QUESTION

A silicon channel layer is grown coherently on a relaxed (001) Si(1−x)Ge(x) substrate with x = 0.3 and is under biaxial tension. Find the separation of the light-hole and heavy-hole edges at Γ. Then predict, first by reasoning and then by calculation, how it responds to each of the following changes, made one at a time from the starting state:

(a) the germanium fraction of the substrate is lowered to x = 0.2;
(b) the spin-orbit splitting is doubled in a model layer;
(c) the in-plane strain keeps its size but becomes compressive;
(d) an isotropic expansion of 0.1 % per axis is added;
(e) the layer thickness is held at its unstrained value.

DATA AND CONVENTIONS

Tensile strain is positive. The in-plane strain is ε∥ = εxx = εyy, the strain along the growth axis z is ε⊥ = εzz, and shear strains are zero. Electron energies are used, so the higher valence edge is the one nearer the gap. Energy zero is the unstrained heavy-hole and light-hole edge.

Compiled values for Si are C₁₁ = 165.64 GPa and C₁₂ = 63.94 GPa (Oses 2018), and a spin-orbit splitting S = 0.044 eV at 300 K (Ioffe Institute NSM archive).

The model assumes ε∥ = κx with κ = 0.04, a tetragonal deformation potential b = −2 eV and a hydrostatic deformation potential a = 2 eV. All energies calculated below are therefore results of this model. Confinement is left out, strain is treated to first order in the Hamiltonian, and the spin-orbit term is taken as independent of strain.

SOLUTION: THE EDGES

Step 1. Strain.
The elastic energy density of the cubic layer is

U = C₁₁(2ε∥² + ε⊥²)/2 + C₁₂(ε∥² + 2ε∥ε⊥).

The top surface is free of stress, so ∂U/∂ε⊥ = C₁₁ε⊥ + 2C₁₂ε∥ = 0, and

ε⊥ = −2(C₁₂/C₁₁)ε∥.

Step 2. Orbital shifts.
The valence edge is built from p-like orbitals X, Y, Z. Strain shifts X by lεxx + m(εyy + εzz), and Y and Z by the cyclic permutations of this expression. With a = (l + 2m)/3 and b = (l − m)/3, define

H = a(2ε∥ + ε⊥),
Q = −b(ε∥ − ε⊥).

Then X and Y lie at H − Q, and Z lies at H + 2Q. For b < 0, tension gives Q > 0 and raises Z above X and Y by 3Q.

Step 3. Spin-orbit coupling.
With angular momenta in units of ħ, the coupling is (2S/3)L·s − S/3. It puts the j = 3/2 states at 0 and the j = 1/2 states at −S. Strain and coupling together conserve m = L_z + s_z.

The state with m = 3/2 is |1,↑⟩. It contains X and Y but no Z, and L·s = 1/2 in it. Hence

E_HH = H − Q.

For m = 1/2 the basis |1,↓⟩, |0,↑⟩ gives, relative to H, the matrix

[ −Q − 2S/3      √2 S/3 ]
[ √2 S/3      2Q − S/3 ]

Its trace is Q − S and its determinant is −Q(2Q + S). The eigenvalues E therefore obey

E² − (Q − S)E − Q(2Q + S) = 0.

The upper root is the light-hole edge, since it goes to zero with Q:

E_LH = H + [Q − S + R]/2,   R = √(S² + 2SQ + 9Q²).

The states with negative m have the same energies by time reversal.

Step 4. Separation.
Let D = E_LH − E_HH, so that D > 0 means the light-hole edge is on top:

D = [3Q − S + R]/2.

H has cancelled. Three properties of D carry the predictions.

(i) At fixed S, ∂²D/∂Q² = 4S²/R³ > 0. The slope ∂D/∂Q thus grows steadily with Q. It is 2 at Q = 0 and tends to 3 for Q → +∞.

(ii) For Q > 0, 2Q < D < 3Q. The lower bound follows from R² − (S + Q)² = 8Q² > 0, the upper one from (S + 3Q)² − R² = 4SQ > 0.

(iii) For small |Q|/S, D = 2Q + 2Q²/S + …, so |D| approaches 2|Q| when |Q| is much less than S. For large positive Q, D/Q tends to 3 instead. For Q → −∞, D tends to −2S/3.

Step 4 gives D as a function of Q, plotted here at fixed S = 44.0 meV together with the weak-strain line 2Q and the limit −2S/3. The curve touches the line at Q = 0 and lies above it on both sides. For positive Q it rises ever more steeply, while for negative Q it levels off towards the limit.

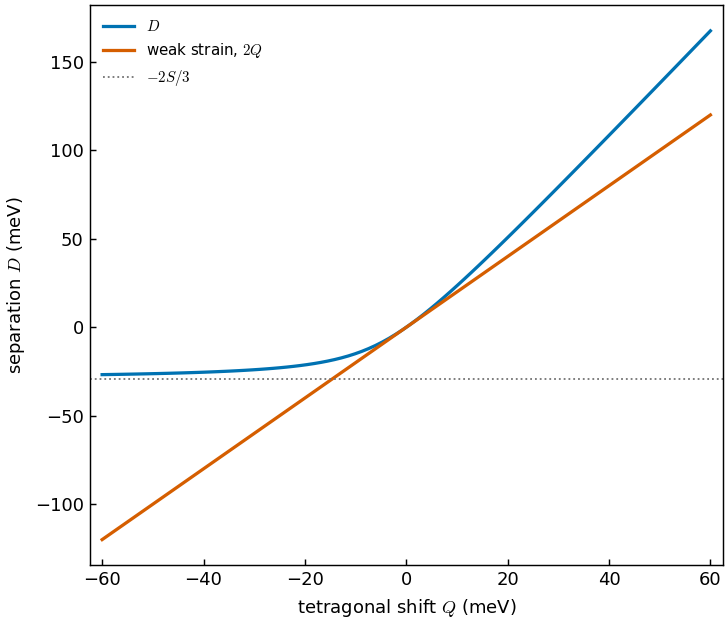

Step 5. Starting state.
The strains are ε∥ = 1.20 % and ε⊥ = −0.926 %, which gives Q = 42.5 meV and Q/S = 0.967. The edges are

E_HH − H = -42.5 meV,
E_LH − H = 73.4 meV,
D = 115.9 meV.

The light-hole edge is on top. The weak-strain form 2Q would give 85.1 meV, which is too small because it omits the repulsion between the light-hole and split-off states.

SOLUTION: THE RESPONSES

(a) Less germanium in the substrate

Reasoning. Both strains are proportional to x, so Q falls by one third. D must fall too. Since D is zero at Q = 0 and its slope grows with Q, the ratio D/Q grows with Q as well. D therefore falls by more than one third. By property (i), the loss lies between 2 and 3 times the loss of Q, that is, between 28.4 and 42.5 meV.

Calculation. The new value is Q = 28.4 meV, and

D = 74.5 meV.

The separation has dropped by 41.3 meV, or 35.7 %. The light-hole edge stays on top.

(b) Spin-orbit splitting doubled

Reasoning. The heavy-hole edge H − Q does not contain S, so any change comes from the light-hole edge. A larger S moves the split-off state away and weakens its upward push on the light-hole state. D must fall. The derivative confirms the sign:

∂D/∂S = [(S + Q)/R − 1]/2 < 0,

because R > S + Q for Q > 0. The fall cannot carry D below 2Q, so it is less than 30.8 meV.

Calculation. With S = 88.0 meV and Q unchanged,

D = 108.5 meV.

The separation has dropped by 7.3 meV, all of it through a lower light-hole edge.

(c) Tension turned into compression

Reasoning. Both strains change sign, so Q becomes −|Q| with |Q| as before. Z now lies below X and Y, and the heavy-hole edge, made of X and Y, comes out on top. The separation does not keep its size. The split-off state still pushes the light-hole state upward, but this push now closes the separation. Written out,

|D| = [3|Q| + S − R]/2,   R² = S² − 2S|Q| + 9Q².

From R² − (S − |Q|)² = 8Q² > 0 it follows that |D| < 2|Q|. From R² − (3|Q| − S/3)² = 8S²/9 > 0 it follows that |D| < 2S/3. The second bound does not contain the strain: in this model no amount of compression separates the two edges by more than 29.3 meV.

Calculation. With Q = -42.5 meV,

D = -25.6 meV.

The order is reversed, and the size of the separation is 22.1 % of its value under tension.

(d) Isotropic expansion added

Reasoning. The same amount δ is added to ε∥ and to ε⊥. Their difference, and with it Q, is unchanged. D depends on Q and S alone, so its response is zero. H changes by 3aδ, and both edges move together by this amount.

Calculation. With δ = 0.1 %, both edges rise by

3aδ = 6.0 meV,

and D stays at 115.9 meV. The sign of the common shift is that of the assumed a.

(e) Thickness held fixed

Reasoning. In the starting state the layer contracts along z, and this negative ε⊥ adds to Q. A tensile normal stress 2C₁₂ε∥ that restores ε⊥ = 0 removes the contribution, and leaves Q = −bε∥. Q is thereby multiplied by C₁₁/(C₁₁ + 2C₁₂) = 0.564. Because D/Q grows with Q, D is multiplied by a smaller factor than this. Q stays positive, so the light-hole edge remains on top.

Calculation. With Q = 24.0 meV,

D = 62.0 meV.

The separation has dropped by 53.8 meV and is now 0.535 of its starting value.

FINAL ANSWER

E_HH = H − Q,
E_LH = H + [Q − S + √(S² + 2SQ + 9Q²)]/2,
Q = −b(ε∥ − ε⊥).

From the starting separation of 115.9 meV, the signed changes of D are:

(a) -41.3 meV
(b) -7.3 meV
(c) -141.5 meV, with the order of the edges reversed
(d) zero
(e) -53.8 meV